# Friction loss in one Morse bounce: limits and scaling

**Student:** An atom that enters a well at zero energy has no speed far out. It takes forever to arrive. Friction acting for an infinite time should cost infinite energy.

**Lecturer:** Time is the wrong measure. Friction $-\eta v$ dissipates power $\eta v^2$, and $v^2\,dt = v\,dz$. The loss is $\eta$ times the integral of speed over path, and that integral can converge although the time diverges.

Let me fix the premises. The atom has mass $m$ and moves classically along the surface normal $z$ in

$$V(z)=D\left(e^{-2az}-2e^{-az}\right).$$

The minimum lies at $z=0$ with depth $D$, the zero of energy lies at infinite distance, and $a$ is an inverse length. The lattice is rigid. Electron–hole pairs enter through the force $-\eta v$ alone, with constant $\eta$ and no random force. Friction acts for $z<z_0$ and vanishes beyond. A round trip runs from $z_0$ to the wall and back out, either to the outer turning point or through $z_0$.

**Student:** And the claim?

**Lecturer:** For total energy $E=0$ and $z_0\to\infty$, to first order in $\eta$,

$$\Delta E=\frac{2\pi\eta}{a}\sqrt{\frac{2D}{m}} .$$

## What dimensions fix

**Student:** How much of that is physics and how much is units?

**Lecturer:** With $E=0$ and $z_0\to\infty$ there are four parameters, $\eta, m, D, a$, and three base dimensions. One dimensionless group remains:

$$\gamma=\frac{\eta}{a}\sqrt{\frac{2}{mD}}=\frac{2\eta}{m\omega_0},\qquad \omega_0=a\sqrt{\frac{2D}{m}},$$

where $\omega_0$ is the angular frequency of small oscillations at the minimum. So $\Delta E=D\,f(\gamma)$. If $f$ starts linearly, then $\Delta E\propto \eta\sqrt{D/m}/a$. Dimensions plus linearity leave one number to compute.

**Student:** Then compute it.

**Lecturer:** Put $x=az$, $u=e^{-x}$ and $\varepsilon=E/D$. In units of $\sqrt{2D/m}$ the speed is

$$p=\sqrt{\varepsilon+2u-u^2},$$

and along the path $s$, measured in units of $1/a$, the energy obeys $d\varepsilon/ds=-\gamma p$. To first order I use the frictionless speed at $\varepsilon=0$. Since $|dx|=du/u$, one leg gives

$$\int_0^2\frac{\sqrt{2u-u^2}}{u}\,du=\int_0^{\pi}(1+\cos\theta)\,d\theta=\pi,\qquad u=1-\cos\theta .$$

Two legs give $\Delta E/D=2\pi\gamma$, which is the stated result. I will write $q=2\pi\gamma$ for this first-order fractional loss.

**Student:** A lighter atom is faster and leaves sooner. Why does it lose more?

**Lecturer:** The time scales as $\sqrt m$, but the power $\eta v^2$ scales as $1/m$. The product scales as $1/\sqrt m$.

## Weak friction: the first correction

**Student:** I expect the next term to be of relative order $\gamma$.

**Lecturer:** It is of relative order $\sqrt\gamma$. The returning atom is bound, so its outer turning point has moved in from infinity. I need the area under the speed at a bound energy $-eD$ with $0<e<1$:

$$A(e)=\int\frac{\sqrt{2u-u^2-e}}{u}\,du$$

between the roots $u_1,u_2$ of the radicand. Their product is $e$, so

$$\frac{dA}{de}=-\frac12\int_{u_1}^{u_2}\frac{du}{u\sqrt{(u-u_1)(u_2-u)}}=-\frac{\pi}{2\sqrt e}.$$

With $A(1)=0$ this gives $A(e)=\pi(1-\sqrt e)$. The square root is the source of the unusual power.

**Student:** But the energy keeps changing during the trip. Which $e$ do you insert?

**Lecturer:** First I bound the answer without choosing. Let $\lambda=\Delta E/D$ be the actual fractional loss, and take $q<1$. Throughout the trip the energy lies between $-\lambda D$ and $0$.

- The speed is at most the zero-energy speed at the same position, so $\lambda\le 2\pi\gamma=q$.
- The speed is at least that of an atom with energy $-\lambda D$, wherever that atom could move. With $z_0$ so far out that $|V(z_0)|<\lambda D$, both legs cover that whole region, so $\lambda\ge q(1-\sqrt\lambda)$.

Since $\lambda\le q$, the two combine to

$$q\left(1-\sqrt q\right)\le\lambda\le q .$$

**Student:** That is a bracket. I asked for the correction.

**Lecturer:** Take the legs separately. Define the zero-energy area beyond $x$,

$$J(x)=\int_x^\infty\sqrt{2e^{-x'}-e^{-2x'}}\,dx'=\theta+\sin\theta,\qquad \cos\theta=1-e^{-x}.$$

*Inbound.* The energy at $x$ is no lower than $-\gamma J(x)D$. The speed deficit is therefore at most $\gamma J/p_0$, where $p_0=\sin\theta$ is the zero-energy speed. Far out $J/p_0\to2$. I use this bound as far as $e^{-x}\sim\gamma^2$, where it integrates to order $\gamma\ln(1/\gamma)$. Beyond that point the whole remaining area is of order $\gamma$. So the inbound area is $\pi+O(\gamma\ln(1/\gamma))$.

*Outbound.* The energy at $x$ exceeds its final value $-\lambda D$ by at most $\gamma J(x)D$. Replacing it by the final value changes the area by another amount of order $\gamma\ln(1/\gamma)$, by the same logarithmic integral. The outbound area is thus $\pi(1-\sqrt\lambda)$ up to that order.

Adding the legs and putting $\lambda=q$ under the root gives

$$\frac{\Delta E}{D}=q\left[1-\tfrac12\sqrt q+O\!\left(\gamma\ln\tfrac1\gamma\right)\right],\qquad q=2\pi\gamma .$$

**Student:** So the factor one half says that one leg out of two sees the shortened well.

**Lecturer:** Yes. The inbound leg starts at zero energy, and its deficit is of higher order.

## Strong friction: no bounce

**Student:** Turn $\eta$ up and your first-order loss exceeds $D$. The atom cannot lose more than that.

**Lecturer:** It cannot, starting from $E=0$, because the minimum lies at $-D$. For $\gamma\ge4$ I can show that it loses exactly $D$ and never crosses the minimum.

Write $w=V/D$ and let primes denote $d/dx$. On the way in, $d\varepsilon/dx=\gamma p$ with $\varepsilon=p^2+w$, so

$$p'=\frac{\gamma}{2}-\frac{w'}{2p},\qquad w'=2e^{-x}(1-e^{-x})<2x\quad(x>0).$$

Compare $p$ with the line $p=cx$, where $c=\gamma/4$. On that line

$$p'-c>\frac\gamma2-\frac4\gamma-\frac\gamma4=\frac{\gamma^2-16}{4\gamma}\ge0 .$$

As $x$ decreases, a trajectory that meets the line is pushed below it. For $az_0\ge1$ the atom starts below it, because its initial $p$ is less than 1 and $cx\ge1$ there. Hence $p<cx$ all the way in, and the speed vanishes as the atom approaches the minimum. It cannot stop earlier, since the force at any $x>0$ points inward.

**Student:** So "round trip" loses its meaning.

**Lecturer:** For $\gamma\ge4$ the atom makes a one-way trip with $\Delta E=D$. This saturated value has no correction in $1/\gamma$. The condition $\gamma=4$ is $\eta=2m\omega_0$, which is critical damping at the bottom of the well.

## Where the crossovers lie

**Student:** Give me one crossover for each parameter, with the others held fixed.

**Lecturer:** I define it as the point where the two asymptotes meet, $q=1$. For numbers I take a model of a deuterium atom on Cu(111). The model's assumed parameters are $D=$ 2.5 eV, $a=$ 1.2 Å$^{-1}$ and $\eta=$ 3 × 10⁻¹⁵ kg/s. The mass is 2.014 amu. The results belong to this model.

| Parameter | Small side | Large side | Crossover | Model value |
|---|---|---|---|---|
| $\eta$ | $\Delta E\propto\eta$ | $\Delta E=D$ | $\eta_c=\dfrac{a}{2\pi}\sqrt{\dfrac{mD}{2}}$ | 4.94 × 10⁻¹⁴ kg/s |
| $m$ | $\Delta E=D$ | $\Delta E\propto m^{-1/2}$ | $m_c=\dfrac{8\pi^2\eta^2}{a^2D}$ | 0.00742 amu |
| $D$ | $\Delta E=D$ | $\Delta E\propto D^{1/2}$ | $D_c=\dfrac{8\pi^2\eta^2}{a^2m}$ | 9.21 meV |
| $a$ | $\Delta E=D$ | $\Delta E\propto a^{-1}$ | $a_c=2\pi\eta\sqrt{\dfrac{2}{mD}}$ | 0.0728 Å$^{-1}$ |

On the weak-friction side the relative correction $-\tfrac12\sqrt q$ reads, in turn,

$$-\tfrac12\left(\frac{\eta}{\eta_c}\right)^{1/2},\quad -\tfrac12\left(\frac{m_c}{m}\right)^{1/4},\quad -\tfrac12\left(\frac{D_c}{D}\right)^{1/4},\quad -\tfrac12\left(\frac{a_c}{a}\right)^{1/2}.$$

**Student:** A quarter power dies slowly. To halve the correction I need a well sixteen times as deep.

**Lecturer:** Correct. Saturation, in turn, is proved from $q=8\pi$ upward. That means $\eta\ge8\pi\eta_c$, $a\le a_c/(8\pi)$, $m\le m_c/(64\pi^2)$ or $D\le D_c/(64\pi^2)$. Between $q=1$ and $q=8\pi$ neither derivation applies.

## Numbers at zero energy

**Student:** Which side is the model on?

**Lecturer:** The weak side. Here $\gamma=$ 0.00966 and $q=$ 0.0607. With $z_0\to\infty$:

| Quantity | Value / meV |
|---|---|
| First-order loss $qD$, also the upper bound | 152 |
| Loss with the $-\tfrac12\sqrt q$ term | 133 |
| Lower bound $qD(1-\sqrt q)$ | 114 |

**Student:** And protium, with mass 1.008 amu?

**Lecturer:** If $\eta$, $D$ and $a$ are kept, the first-order loss grows by the factor $\sqrt{m_{\mathrm{deuterium}}/m_{\mathrm{protium}}}=$ 1.41.

**Student:** You sent $z_0$ to infinity. What does a finite friction zone change?

**Lecturer:** The first-order inbound share drops by $\gamma D\,J(az_0)$. For large $az_0$, $J\simeq2\sqrt2\,e^{-az_0/2}$, so the cutoff matters exponentially little as it moves out. With an assumed $z_0=$ 5 Å the drop is 3.40 meV.

## Nonzero incident energy

**Student:** Now "nearly zero energy". If $E>0$, the atom keeps a finite speed far away, and constant friction acts there too.

**Lecturer:** Then the cutoff becomes essential. To first order in $\gamma$,

$$\Delta E=2\gamma D\,I,\qquad I(\varepsilon,x_0)=\int_{x_t}^{x_0}\sqrt{\varepsilon+2e^{-x}-e^{-2x}}\;dx,\qquad x_0=az_0,$$

where $x_t$ is the inner turning point. This is accurate when the loss is small against $E+|V(z_0)|$, the kinetic energy at the edge of the zone. There are three energy regimes.

**Student:** Start with the lowest.

**Lecturer:** *Regime 1: $E\ll|V(z_0)|$.* The derivative of $I$ at $\varepsilon=0$ is

$$\frac12\int_{e^{-x_0}}^{2}\frac{du}{u\sqrt{2u-u^2}}=\frac12\sqrt{2e^{x_0}-1},$$

because $-\sqrt{(2-u)/u}$ is an antiderivative of the integrand. Hence

$$I=\pi-J(x_0)+\frac{\varepsilon}{2}\sqrt{2e^{x_0}-1}+\dots$$

The correction is linear in $E$, with a slope that grows as $e^{x_0/2}$.

**Student:** So I cannot send $z_0$ to infinity at fixed $E$.

**Lecturer:** No. At fixed $\varepsilon$ a large $x_0$ takes you out of this regime, and the crossover is at $E=|V(z_0)|$. Beyond it I use, with $R=\varepsilon+2u-u^2$,

$$\int\frac{\sqrt R}{u}\,du=\sqrt R+\int\frac{du}{\sqrt R}+\varepsilon\int\frac{du}{u\sqrt R}.$$

Evaluated from $u_0=e^{-x_0}$ to the turning point, for $u_0\ll\varepsilon$, the three terms contribute $-\sqrt\varepsilon$, then $\pi-\arctan\sqrt\varepsilon$, then a logarithm:

$$I=\pi-\arctan\sqrt\varepsilon-\sqrt\varepsilon+\sqrt\varepsilon\left[x_0+\ln\frac{2\varepsilon}{\sqrt{1+\varepsilon}}\right]-\frac{e^{-x_0}}{\sqrt\varepsilon}+\dots$$

The last term is the leading cutoff correction. It comes from $(\sqrt R-\sqrt\varepsilon)/u\to1/\sqrt\varepsilon$ on the interval $0<u<u_0$.

*Regime 2: $|V(z_0)|\ll E\ll D$.* Expanding in $\sqrt\varepsilon$,

$$I\simeq\pi+\sqrt\varepsilon\left[x_0+\ln(2\varepsilon)-2\right].$$

*Regime 3: $E\gg D$.* Expanding for large $\varepsilon$,

$$I\simeq\sqrt\varepsilon\left[x_0+\ln(2\sqrt\varepsilon)-1\right]+\frac\pi2 .$$

**Student:** In the last regime the depth should drop out.

**Lecturer:** Its leading part does. Since $\gamma D\sqrt\varepsilon=(\eta/a)\sqrt{2E/m}$, the $x_0$ term gives $2\eta z_0\sqrt{2E/m}$. That is friction at constant speed over a path $2z_0$. The well survives in the term $\pi/2$, which is half the zero-energy contribution, and the position of the repulsive wall survives in the logarithm.

**Student:** Test the model at $E=$ 1 eV.

**Lecturer:** With the same $z_0$, $|V(z_0)|=$ 12.4 meV and $E/D=$ 0.400. The integral gives $I=$ 5.49, hence a first-order loss of 265 meV. This is 0.262 of the kinetic energy at the edge of the zone. The loss is below $E$, so the atom leaves again.

The incident energy $E$ is varied in the plot of $I$, with $D=$ 2.5 eV, $a=$ 1.2 Å$^{-1}$ and $z_0=$ 5 Å held fixed. The full integral is nearly flat up to $|V(z_0)|$ and then rises ever more steeply on the logarithmic energy axis. The regime 2 expression follows it closely below $D$ and runs too high above, where the regime 3 expression approaches it from below.

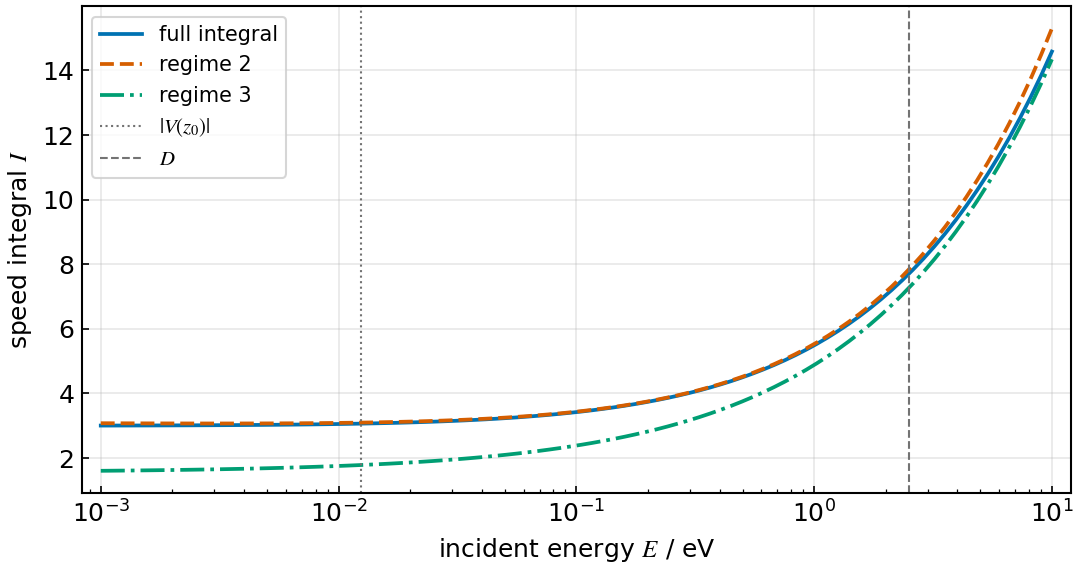

**Student:** And when $E$ shrinks towards the loss itself?

**Lecturer:** Then the order of limits matters. If $E$ and $|V(z_0)|$ are both small against the loss, the atom is trapped after one bounce, and the zero-energy result $2\pi\gamma D$ applies to leading order in $\gamma$. If $E$ is large against the loss, the atom escapes, and $2\gamma D\,I(\varepsilon,x_0)$ applies. The zero-energy estimate places the boundary between these regimes at

$$E\sim 2\pi\gamma D=\frac{2\pi\eta}{a}\sqrt{\frac{2D}{m}},$$

which is 152 meV in the model. Whether the atom is trapped therefore depends on $E$ compared with the energy lost in the bounce. A comparison with $D$ alone does not suffice.